In an fcc d band with nearest-neighbour Slater–Koster hopping, the neighbours along [100] or [111] lie on just three planes normal to $k$. A level that symmetry keeps unmixed is therefore $A+B\cos\varphi$, a straight line in $u=\sin^2(\varphi/2)$.

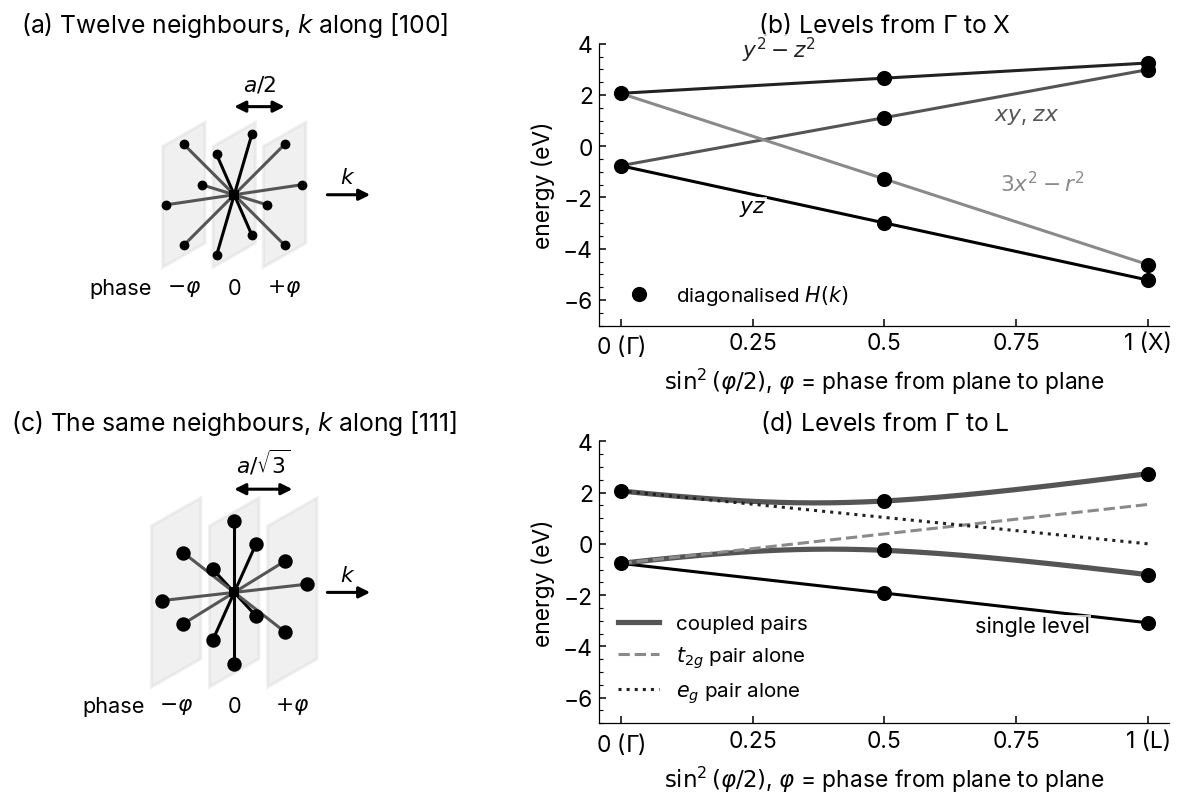

Two end points then fix the whole dispersion. In (b), find where $3x^2-r^2$ meets $xy,zx$: just to the right of a labelled tick. That tick is $\varphi=\pi/3$, so the levels cross slightly more than a third of the way from Γ to X.

In (d), the thick curves bend because the $e_g$ and $t_{2g}$ pairs share a symmetry along [111] and mix. The trace is untouched by mixing, so the mean of the two thick curves is still straight. Check it at the three sets of dots.

Now take $k$ along [110]. The neighbours fall on five planes, with phases $0,\pm\varphi,\pm2\varphi$, and $\cos2\varphi=1-8u+8u^2$ enters. Unmixed levels can now be parabolas in $u$. For $x^2-y^2$, unmixed on this line, the two bonds parallel to $k$ contribute $2V_{dd\pi}\cos2\varphi$. With $V_{dd\pi}=0.664$ eV, the quadratic term is $16V_{dd\pi}u^2\approx10.6\,u^2$ eV: the curvature isolates a single bond integral.

A run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
